# Line position and recoil variance from power-law momentum tails

**Problem.** A one-dimensional model of $^{40}$Ca (mass $m$ = 40 amu) is cooled on its 657 nm line by two counterpropagating beams of wave number $k$. Their frequency $\nu$ is read, without error, on a scale on which the resonance lies at an unknown $\nu_0$. The steady momentum distribution has tails $P\propto|p|^{-n}$. The exponents below, made for this exercise, have independent standard errors $\sigma$ = 0.05.

| Run | Quenching | $\nu$ (kHz) | $n$ |
|---|---|---|---|
| 1 | off | −5 | 2.55 |
| 2 | off | −25 | 4.98 |
| 3 | on | −100 | 3.62 |

Find $\nu_0$, the recoil variances, and the frequencies at which normalisability and finite energy are lost.

**Model.** Put $q=p/\hbar k$, $\omega_R=2\pi\nu_R=\hbar k^2/2m$ and $\delta'=2\pi(\nu-\nu_0)-\omega_R<0$; here $\nu_R$ = 11.56 kHz. The beams are weak and equally strong, and act independently. For linewidth $\Gamma$ their absorption rates are

$$\gamma_\pm(q)=\frac{A}{(\delta'\mp2\omega_Rq)^2+\Gamma^2/4},$$

with $A$ constant. Time spent in the excited state is neglected. Each cycle changes $q$ by $\pm1+u$, where the return kick $u$ is independent, bounded and symmetric, with variance $\xi$. Quenching, a light-induced return through a third level, is assumed to change $\Gamma$ and to replace $\xi$ by $\xi_Q$, leaving $\nu_0$ fixed.

**Tails.** Stationarity requires

$$\sum_\pm\left[\langle(\gamma_\pm P)(q\mp1-u)\rangle_u-(\gamma_\pm P)(q)\right]=0 .$$

For $q\gg\max(1,|\delta'|/\omega_R,\Gamma/\omega_R)$,

$$\gamma_\pm=\frac{A}{4\omega_R^2q^2}\left[1\pm\frac{\delta'}{\omega_Rq}+O(q^{-2})\right].$$

Insert $f=P/q^2\propto q^{-a}$ and expand in the jump. Each derivative costs one power of $q$, so the leading order is $dJ/dq=0$, with probability current

$$J\propto\frac{2\delta'}{\omega_R}\frac fq-(1+\xi)\frac{df}{dq}.$$

In an even steady state $J$ is both odd and constant, hence zero:

$$P\propto|q|^{2-a},\qquad a=n+2=\frac{2|\delta'|}{(1+\xi)\omega_R}.$$

Normalisability needs $a>3$, or $|\delta'|>\frac32(1+\xi)\omega_R$. Finite energy needs $a>5$, or $|\delta'|>\frac52(1+\xi)\omega_R$. The linewidth drops out, so these data cannot determine it.

**Inversion.** The frequency giving a chosen $a$ is

$$\nu(a)=\nu_0+\nu_R-ab,\qquad b=\tfrac12(1+\xi)\nu_R,$$

and likewise $\nu_Q(a)$ with $b_Q=\frac12(1+\xi_Q)\nu_R$. With $a_i=n_i+2$ and $\Delta=a_2-a_1$,

$$b=\frac{\nu_1-\nu_2}{\Delta},\qquad \nu_0=\nu_1+a_1b-\nu_R,\qquad b_Q=\frac{\nu_0+\nu_R-\nu_3}{a_3}.$$

**Errors.** To first order,

$$db=\frac b\Delta(da_1-da_2),\qquad db_Q=\frac{d\nu_0-b_Q\,da_3}{a_3},$$

$$d\nu(a)=\frac b\Delta\left[(a_2-a)\,da_1+(a-a_1)\,da_2\right].$$

Independent contributions add in quadrature:

$$\sigma_\xi=\frac{\sqrt2\,(1+\xi)\sigma}{\Delta},\qquad \sigma_\nu(a)=\frac{b\sigma}{\Delta}\sqrt{(a_2-a)^2+(a-a_1)^2}.$$

The error of $\nu_0$ is $\sigma_0=\sigma_\nu(0)$ and is independent of run 3, so

$$\sigma_{\xi_Q}=\frac{2\sqrt{\sigma_0^2+b_Q^2\sigma^2}}{a_3\nu_R},\qquad \sigma_{\nu_Q}(a)=\frac{\sqrt{(a_3-a)^2\sigma_0^2+a^2b_Q^2\sigma^2}}{a_3}.$$

**Results.** The model has $\nu_0$ = (20.9 ± 1.4) kHz, $\xi$ = 0.42 ± 0.04 and $\xi_Q$ = 3.08 ± 0.06. The laser frequency must lie below these thresholds:

| Quenching | Normalisable (kHz) | Finite energy (kHz) |
|---|---|---|
| off | 7.8 ± 0.7 | -8.7 ± 0.3 |
| on | -38.3 ± 0.9 | -85.4 ± 1.1 |

The unquenched energy threshold is interpolated between runs 1 and 2, and is better determined than $\nu_0$, which is extrapolated to $a=0$. Run 1 is normalisable but has infinite mean energy. With quenching on, neither $\nu_1$ nor $\nu_2$ would give a normalisable steady state.

The plot below shows the three runs and the lines $\nu(a)$ and $\nu_Q(a)$, drawn with $\xi$ = 0.42 and $\xi_Q$ = 3.08. Runs 1 and 2 fix the unquenched line, which extrapolates to $\nu_0+\nu_R$ = 32.4 kHz at $a=0$; this intercept and run 3 fix the steeper quenched line. The crossings with $a=3$ and $a=5$ are the four thresholds in the table.

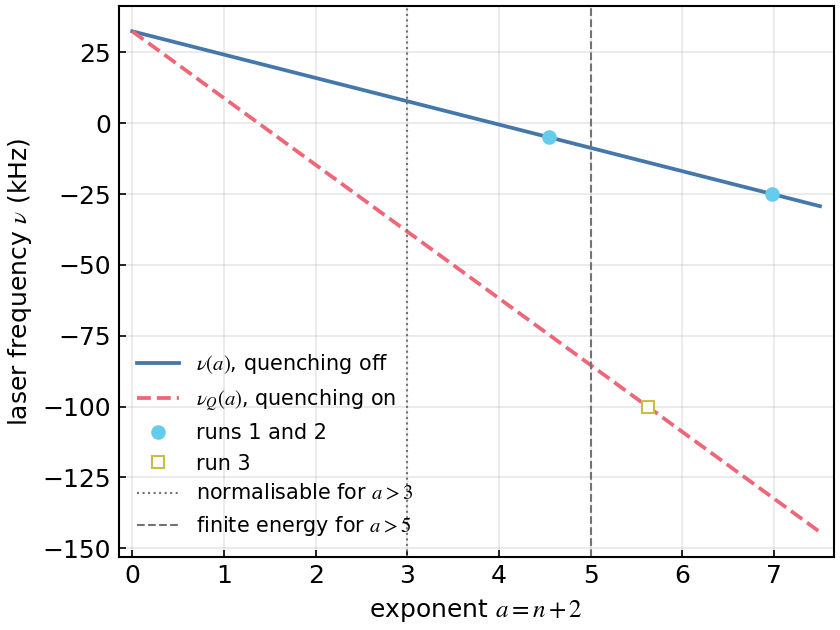

